Ran the thickness readout of a 6 MHz quartz microbalance for tungsten films, from thin coatings to slabs thicker than the quartz itself. The model (lossless layers, perfect bond) supplies the resonance frequency, and the instrument's formula turns it back into a thickness. One setting is varied: the Z-ratio $R$, the shear-wave impedance of quartz divided by that of the film.

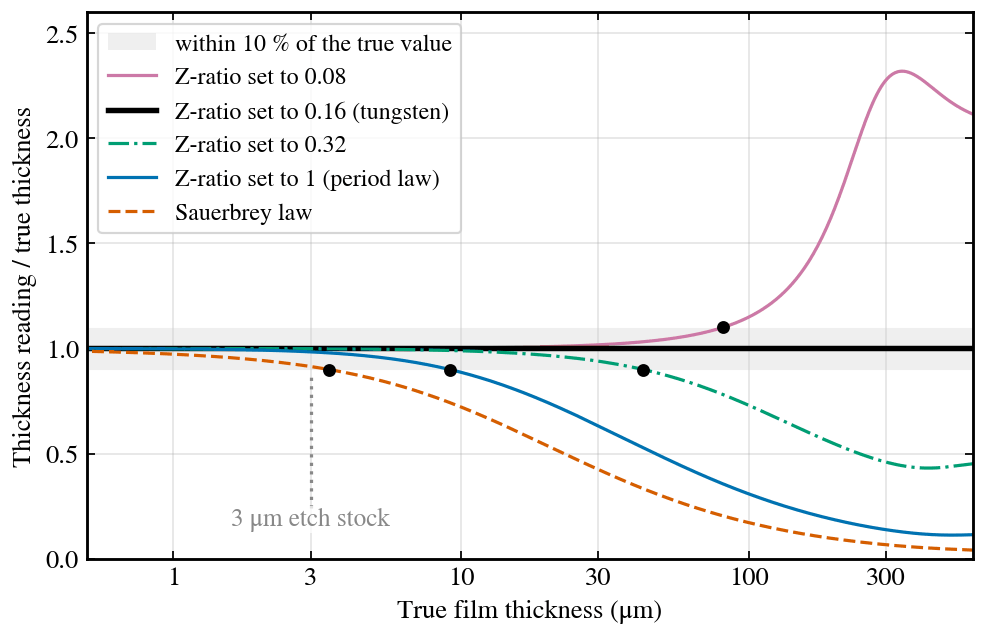

The black line is flat by construction, since the same model is run forwards and backwards. The pink and teal curves are more interesting. Their settings are half and twice the right one. I followed pink up to where it crosses 2.0 and dropped to the thickness axis, then did the same where teal falls through 0.5. Both drops land at the same thickness, as well as I can read it. Why should two opposite mistakes become exact factors of two together?

The formula being inverted is

$$h=\frac{Z_q}{2\pi f\rho}\,\frac{\Theta}{R},$$

with $Z_q$ the quartz impedance, $f$ the measured frequency and $\rho$ the film density. $\Theta$ is the direction angle of an arrow with components $(\cos x,\ R\sin x)$, where $x=\pi(1-f/f_q)$ and $f_q$ is the bare frequency.

So $R$ acts twice: it tilts the arrow, and it divides the result. For a thin film $x$ is small, $\Theta\approx Rx$, and the two actions cancel. That is why pink and teal lie on black at the dotted 3 μm line.

My guess for the crossing: the load has halved the frequency. Then $x=\pi/2$ and the arrow points straight up whatever $R$ is. Only the division is left, so the error is purely the ratio of right to wrong setting.

Quick sum, with $f=3.0$ MHz, $\Theta=\pi/2$ and the correct $R=0.1604$:

$$h=\frac{8.842\times10^{6}}{4\,(3.0\times10^{6})(19\,000)(0.1604)}\approx 2.42\times10^{-4}\ \text{m}=242\ \text{μm}.$$

That is where the two drops landed. A further check: blue, set to 1, should stand at $0.16/1$ above this same thickness. It does.

The guess also explains the pink hump. Past 242 μm the arrow leans left, and a smaller $R$ makes it lie flatter, so its angle is larger than the correct one. That excess comes on top of the factor of two. For still thicker films every arrow turns towards $\pi$, the excess fades, and pink sinks back towards 2. Teal does the reverse, dipping below 0.5 and then turning up.

Note for the lab: the Z-ratio is a correction that switches itself on with load. On a thin film a poor value costs almost nothing; on a very thick one it works nearly like a wrong scale factor.